# Fixing $\mu$ in PBE exchange by linear response

## 1. Statement and conventions

**Result.** For a spin-unpolarised density, the PBE gradient corrections to exchange and correlation cancel at second order in $\nabla n$ exactly when

$$
\mu=\frac{\pi^2\beta}{3}.
$$

The exchange-correlation kernel of the uniform gas then has no $q^2$ term, as in the local density approximation (LDA).

**Units.** Hartree atomic units hold in Sections 1–7: $\hbar=m_e=e^2/(4\pi\varepsilon_0)=1$. Section 8 restores the factors.

**Variables.** For a density $n(\mathbf r)>0$,

$$
k_F=(3\pi^2 n)^{1/3},\qquad k_s=\sqrt{\frac{4k_F}{\pi}},\qquad
s=\frac{|\nabla n|}{2k_F n},\qquad t=\frac{|\nabla n|}{2k_s n}. \tag{1}
$$

Here $k_F$ is the local Fermi wavevector and $k_s$ the Thomas–Fermi screening wavevector. The general definition of $t$ contains a spin factor $\phi(\zeta)$ in the denominator; at polarisation $\zeta=0$ it equals 1.

**Functional.** The energy is

$$
E_{xc}[n]=\int n\left[\varepsilon_x F_x(s)+\varepsilon_c+H\right]d^3r,
\qquad \varepsilon_x=-\frac{3k_F}{4\pi}, \tag{2}
$$

where $\varepsilon_x$ and $\varepsilon_c$ are the exchange and correlation energies per electron of the uniform gas. The PBE forms are

$$
F_x=1+\kappa-\frac{\kappa}{1+\mu s^2/\kappa}, \tag{3}
$$

$$
H=\gamma\ln\left[1+\frac{\beta}{\gamma}\,t^2\,\frac{1+At^2}{1+At^2+A^2t^4}\right],
\qquad A=\frac{\beta/\gamma}{e^{-\varepsilon_c/\gamma}-1}. \tag{4}
$$

The constants $\kappa,\gamma,\beta$ are positive. Since $\varepsilon_c<0$, the function $A(n)$ is finite and positive.

**Premises of the condition.**

1. The density is spin-unpolarised and the response is static.
2. $\beta$ is a given constant, independent of $n$.
3. The $q^2$ coefficient of the uniform-gas kernel is required to vanish. This is the linear-response condition, and it determines $\mu$.

## 2. Small-gradient expansion

**Exchange.** For small $s$,

$$
\frac{\kappa}{1+\mu s^2/\kappa}=\kappa-\mu s^2+O(s^4)
\quad\Longrightarrow\quad
F_x=1+\mu s^2+O(s^4).
$$

The constant $\kappa$ drops out at this order.

**Correlation.** The rational factor in (4) is

$$
\frac{1+At^2}{1+At^2+A^2t^4}=1-\frac{A^2t^4}{1+At^2+A^2t^4}=1+O(t^4).
$$

With $\ln(1+y)=y+O(y^2)$ and $y=\beta t^2/\gamma+O(t^6)$,

$$
H=\beta t^2+O(t^4).
$$

Both $\gamma$ and $A$ drop out at this order.

**Common variable.** From (1),

$$
\frac{t^2}{s^2}=\frac{k_F^2}{k_s^2}=\frac{\pi k_F}{4}
\quad\Longrightarrow\quad
t^2=\frac{\pi k_F}{4}\,s^2. \tag{5}
$$

The second-order correction per electron is therefore

$$
-\frac{3k_F}{4\pi}\,\mu s^2+\beta t^2
=\frac{k_F s^2}{4\pi}\left(\pi^2\beta-3\mu\right). \tag{6}
$$

Exchange contributes with a negative sign, because $\varepsilon_x<0$ and $\mu>0$. Correlation contributes with a positive sign. The factor $k_F$ is common to both.

**Energy form.** Multiply (6) by $n$ and insert $s^2=|\nabla n|^2/(4k_F^2n^2)$:

$$
E_{xc}=E_{xc}^{\rm LDA}+\int g(n)\,|\nabla n|^2\,d^3r+O(|\nabla n|^4),
\qquad
g(n)=\frac{\pi^2\beta-3\mu}{16\pi k_F n}. \tag{7}
$$

The separate parts are

$$
g_x=-\frac{3\mu}{16\pi k_F n},\qquad g_c=\frac{\pi\beta}{16k_F n}. \tag{8}
$$

## 3. From the energy to the kernel

**Definition.** The static kernel is the second functional derivative

$$
f_{xc}(\mathbf r,\mathbf r')=\frac{\delta^2E_{xc}}{\delta n(\mathbf r)\,\delta n(\mathbf r')}.
$$

At uniform density $n_0$ it depends on $|\mathbf r-\mathbf r'|$ alone. Its Fourier transform is $f_{xc}(q)$.

**Test modulation.** Take

$$
n(\mathbf r)=n_0+\delta\cos(\mathbf q\cdot\mathbf r),\qquad 0<\delta<n_0,\quad q\neq0.
$$

The kernel is even in $\mathbf r-\mathbf r'$, so its convolution with the cosine gives $f_{xc}(q)\cos(\mathbf q\cdot\mathbf r)$. The mean of $\cos^2$ is $1/2$. The second-order energy per volume is

$$
\frac{E_{xc}^{(2)}}{V}=\frac12\cdot\frac12\,f_{xc}(q)\,\delta^2=\frac14 f_{xc}(q)\,\delta^2. \tag{9}
$$

**Local part.** Let $\varepsilon_{xc}=\varepsilon_x+\varepsilon_c$. Expand $n\varepsilon_{xc}(n)$ about $n_0$. The linear term averages to zero. The quadratic term gives

$$
\frac14\,\delta^2\left.\frac{d^2(n\varepsilon_{xc})}{dn^2}\right|_{n_0}.
$$

**Gradient part.** Here $|\nabla n|^2=q^2\delta^2\sin^2(\mathbf q\cdot\mathbf r)$ is already of second order in $\delta$. The coefficient $g(n)$ may be replaced by $g(n_0)$, since its variation enters at third order. The average is

$$
\frac12\,g(n_0)\,q^2\delta^2.
$$

The remainder in (7) is of order $\delta^4$ and does not contribute.

**Comparison with (9).** Equating coefficients of $\delta^2/4$,

$$
f_{xc}(q)=f_{xc}^{\rm LDA}+2g(n_0)q^2,
\qquad
f_{xc}^{\rm LDA}=\left.\frac{d^2(n\varepsilon_{xc})}{dn^2}\right|_{n_0}. \tag{10}
$$

Insert (7), and use $n_0=k_F^3/(3\pi^2)$ in the second form:

$$
f_{xc}(q)-f_{xc}^{\rm LDA}
=\frac{\pi^2\beta-3\mu}{8\pi k_F n_0}\,q^2
=\frac{3\pi}{8}\left(\pi^2\beta-3\mu\right)\frac{q^2}{k_F^4}. \tag{11}
$$

**Exchange alone.** The local energy density is

$$
n\varepsilon_x=-\frac{3}{4\pi}(3\pi^2)^{1/3}n^{4/3}.
$$

Two derivatives bring down $\frac43\cdot\frac13=\frac49$:

$$
\frac{d^2(n\varepsilon_x)}{dn^2}
=-\frac{1}{3\pi}(3\pi^2)^{1/3}n^{-2/3}
=-\frac{k_F}{3\pi n}
=-\frac{\pi}{k_F^2}.
$$

With the exchange part of (11),

$$
f_x(q)=-\frac{\pi}{k_F^2}\left[1+\frac{9\mu}{8}\left(\frac{q}{k_F}\right)^2\right]. \tag{12}
$$

For $\mu>0$, the exchange gradient term makes the kernel more negative as $q$ grows. Correlation has to supply the opposite term.

## 4. The condition

Set the $q^2$ coefficient in (11) to zero. The prefactor $3\pi/(8k_F^4)$ is nonzero at every $n_0>0$, so

$$
\pi^2\beta-3\mu=0
\quad\Longrightarrow\quad
\boxed{\mu=\frac{\pi^2\beta}{3}} \tag{13}
$$

The equation is linear in $\mu$ with nonzero slope, so this solution is unique. For the given $\beta=0.066725$,

$$
\mu=0.2195.
$$

## 5. What the cancellation covers

**All densities.** The factor $1/(k_Fn)$ in (7) is common to exchange and correlation. One constant $\mu$ therefore serves every density. This uses premise 2: a density-dependent $\beta(n)$ would turn (13) into a density-dependent $\mu(n)$.

**All wavevectors.** Expression (10) was obtained by expanding in the amplitude $\delta$ at fixed $q$. No expansion in $q$ was made. Terms in $s^4,t^4$ and beyond carry at least four powers of $\delta$, so they cannot enter the second variation about a uniform density. Within the functional (2)–(4), condition (13) gives

$$
f_{xc}(q)=f_{xc}^{\rm LDA}\qquad\text{for every }q. \tag{14}
$$

How do the gradient terms of exchange and correlation balance as $q$ grows? The plot shows each term of the kernel and their sum, in units of $\pi/k_F^2$, against $q/k_F$ for fixed $\beta=0.066725$ and $\mu=0.2195$. The exchange and correlation curves move apart as mirror images, while their sum stays at zero.

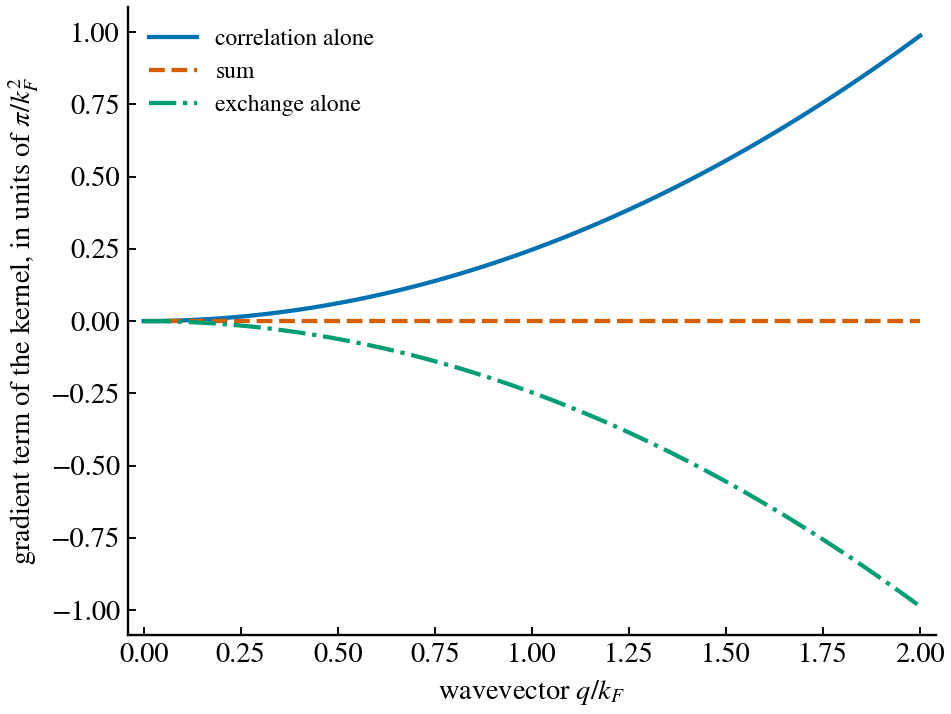

**Slowly varying densities.** With (13), $g(n)=0$ for each $n$. The integrand in (7) then vanishes point by point, and the first correction to LDA is of fourth order in $|\nabla n|$. The functional does not reduce to LDA at finite gradients: the terms in $s^4$ and $t^4$ remain in the energy.

## 6. Consequence for the density response

Let a weak static potential $V\cos(\mathbf q\cdot\mathbf r)$ act on the uniform gas. Write $\chi_s(q)$ for the response of the Kohn–Sham electrons and $v(q)=4\pi/q^2$ for the Coulomb interaction. The induced amplitude $\delta$ obeys

$$
\delta=\chi_s\left[V+(v+f_{xc})\delta\right]
\quad\Longrightarrow\quad
\chi(q)=\frac{\delta}{V}=\frac{\chi_s}{1-(v+f_{xc})\chi_s}. \tag{15}
$$

In the unperturbed gas the Kohn–Sham potential is constant. Its orbitals are plane waves in both LDA and PBE, so $\chi_s$ is the same function at the same density. By (14), $\chi(q)$ is also the same.

The second-order energy per volume is half the mean of potential times induced density:

$$
\frac{E^{(2)}}{V_{\rm vol}}=\frac14\chi(q)V^2. \tag{16}
$$

Consider lattice vibrations in a metal modelled as ions with weak local potentials in a uniform electron gas. The electronic part of the force constants at second order in the ion potentials is built from (16). For equal ion positions, potentials and electron density, LDA and PBE with (13) give equal force constants at that order.

## 7. The spin channel is not covered

Let $n$ stay uniform while the magnetisation $m=n_\uparrow-n_\downarrow$ varies as $\delta\cos(\mathbf q\cdot\mathbf r)$ about zero.

**Exchange.** The spin-scaling relation reads

$$
E_x[n_\uparrow,n_\downarrow]=\frac12E_x[2n_\uparrow]+\frac12E_x[2n_\downarrow],
\qquad 2n_{\uparrow,\downarrow}=n_0\pm m. \tag{17}
$$

Each term has the second-order energy of a density modulation with amplitude $\pm\delta$. Their half-sum gives the kernel (12) again, now for $\delta m$.

**Correlation.** In PBE, the gradient enters $H$ through $|\nabla n|$. Here $\nabla n=0$, hence $t=0$ and $H=0$. Correlation supplies no $q^2$ term.

The spin kernel therefore keeps the term

$$
-\frac{9\pi\mu}{8}\frac{q^2}{k_F^4}.
$$

Condition (13) secures the LDA form for the density response of the unpolarised gas, but not for its spin response.

## 8. Illustration: a longitudinal phonon in aluminium

**Model.** A longitudinal wave runs along a cube axis of fcc Al with wavelength $\lambda=2$ nm:

$$
u(x)=u_0\sin qx,\qquad q=\frac{2\pi}{\lambda}.
$$

The model rests on three premises.

- The conduction electrons form a uniform gas of assumed density $n_0=1.8 \times 10^{23}$ cm$^{-3}$.
- They follow the ionic compression, $\delta n=-n_0\,du/dx$.
- The long-wave stiffness is the compiled room-temperature value $C_{11}=106.75$ GPa (Blaschke). The sole dispersion kept is that of the exchange-correlation gradient terms.

The numbers below are results of this model. It gives $k_F=17.5$ nm$^{-1}$ and $q/k_F=0.180$.

**Change of stiffness.** The density amplitude is $\delta=n_0qu_0$. By (9), a change $\Delta f$ of the kernel adds $\frac14\Delta f\,n_0^2q^2u_0^2$ to the energy per volume. A stiffness $K$ stores

$$
\frac12K\left\langle\left(\frac{du}{dx}\right)^2\right\rangle=\frac14Kq^2u_0^2.
$$

Hence $\Delta K=n_0^2\Delta f$. With (11) and the factor $E_ha_0=e^2/(4\pi\varepsilon_0)$ restored,

$$
\Delta K=E_ha_0\,\frac{n_0q^2}{8\pi k_F}\left(\pi^2\beta-3\mu\right). \tag{18}
$$

**Change of frequency.** With mass density $\rho$, the wave obeys $\rho\omega^2=(C_{11}+\Delta K)q^2$. The mass density cancels in the ratio to the frequency $\omega_0$ at $\Delta K=0$:

$$
\frac{\omega}{\omega_0}-1=\sqrt{1+\frac{\Delta K}{C_{11}}}-1. \tag{19}
$$

The first three rows use $\mu=\pi^2\beta/3$. The last uses the trial value $\mu=10/81$ with the same $\beta$.

| Gradient terms kept | $\Delta K$ (GPa) | $\omega/\omega_0-1$ (%) |
|---|---:|---:|
| exchange alone | −0.615 | −0.288 |
| correlation alone | 0.615 | 0.288 |
| both, $\mu=\pi^2\beta/3$ | 0 | 0 |
| both, $\mu=10/81$ | 0.269 | 0.126 |

Exchange alone softens the phonon, and correlation alone stiffens it. Their stiffness changes are equal and opposite under (13), so the model phonon keeps its LDA frequency. The trial value leaves part of the correlation term uncompensated, and the phonon stiffens.